Problem

I take a model metal melt lying on a solid skull of the same metal in an evaporation source. The melt is a flat layer of depth h = 1 mm and length L = 20 mm, closed at both ends. Along x the surface temperature changes at the uniform rate dT/dx = −0.1 K/mm, so x points toward the cold end. The assumed melt parameters are viscosity μ = 0.004 Pa s, surface-tension coefficient dσ/dT = −0.0002 N/(m K) and density ρ = 8000 kg/m³. Gravity is g = 9.81 m/s².

Find the surface speed, the strongest return speed and its height, and the rise of the surface that drives the return flow.

Premises

I treat the part of the layer away from the end walls. The flow there is steady and parallel, with velocity u(z) along x and z measured upward from the skull. The melt is Newtonian with constant μ and ρ, it does not slip on the skull, and the vapour exerts no shear on it. I neglect the loss of melt by evaporation, so the closed ends make the net flow zero. I hold the depth at h in the flow calculation and check the surface rise at the end.

Solution

1. Driving stress. The surface-tension gradient is

G = dσ/dx = (dσ/dT)(dT/dx) = (−0.0002 N/(m K)) × (−0.1 K/mm) = 0.0200 Pa.

It is positive, so the surface is pulled toward the cold end.

2. Shape of the profile. In steady parallel flow the inertial terms vanish, which leaves μ u″ = dp/dx. The vertical balance ∂p/∂z = −ρg makes dp/dx independent of z. With u(0) = 0 the profile is therefore

u = a z² + b z.

3. Two conditions fix a and b.

Surface stress, μ u′(h) = G: 2ah + b = G/μ.
Zero net flow, ∫₀ʰ u dz = 0: ah³/3 + bh²/2 = 0, so b = −2ah/3.

Inserting b into the first condition gives 4ah/3 = G/μ. Hence a = 3G/(4μh), b = −G/(2μ), and

u(z) = (G/μ) [3z²/(4h) − z/2].

4. Surface speed. At z = h,

U = Gh/(4μ) = (0.0200 Pa)(1 mm)/(4 × 0.004 Pa s) = 1.25 mm/s, toward the cold end.

5. Return flow. Setting u′ = 0 gives 3z/(2h) = 1/2, so z = h/3 = 0.333 mm. Since u″ > 0, this is the minimum of u:

u(h/3) = (Gh/μ)(1/12 − 1/6) = −Gh/(12μ) = −0.417 mm/s.

The minus sign means flow toward the hot end, at one third of the surface speed. The velocity changes sign at z = 2h/3 = 0.667 mm.

The plot below shows u against the relative height z/h for G = 0.0200 Pa, h = 1 mm and μ = 0.004 Pa s. The lower two thirds of the layer move toward the hot end, fastest at z = h/3, while the upper third moves toward the cold end, fastest at the surface.

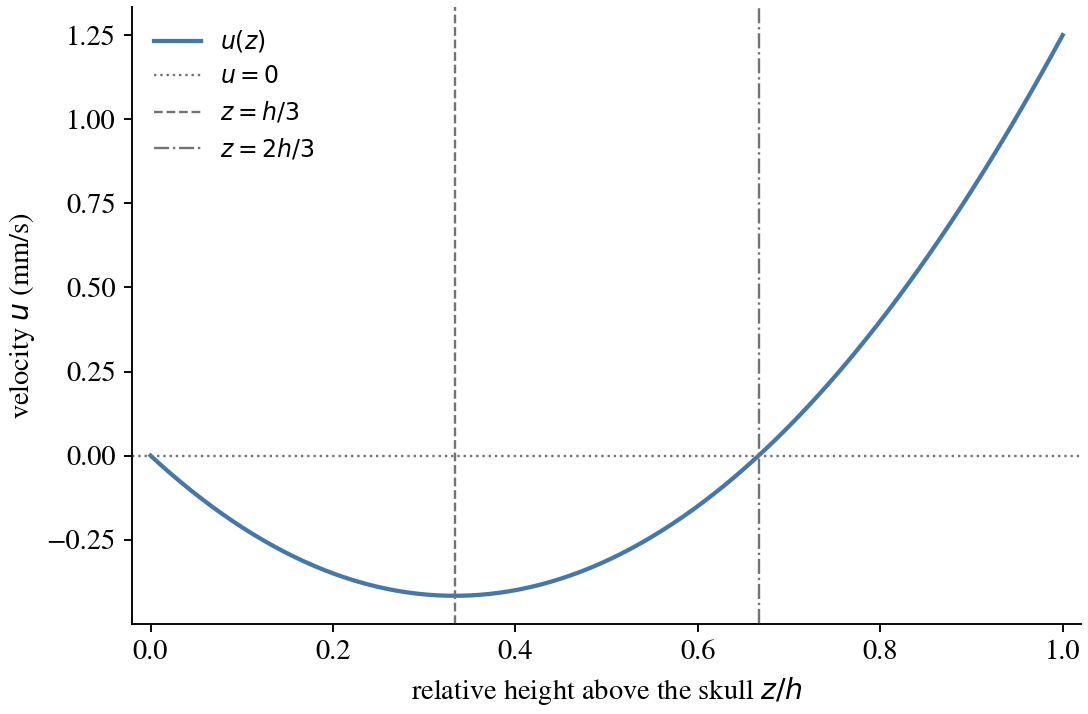

6. Surface rise. The profile requires

dp/dx = μ u″ = 2μa = 3G/(2h) = 30.0 Pa/m.

I let a uniformly sloping surface supply it. Such a surface has no curvature and hence no capillary pressure, so under uniform vapour pressure its slope is (dp/dx)/(ρg). Extended over the full length L, the rise toward the cold end is

Δ = 3GL/(2ρgh) = 7.65 µm.

This is less than 1% of h, which is consistent with holding the depth uniform.

Answer for the model melt: surface speed 1.25 mm/s toward the cold end; strongest return speed 0.417 mm/s toward the hot end, 0.333 mm above the skull; surface rise 7.65 µm.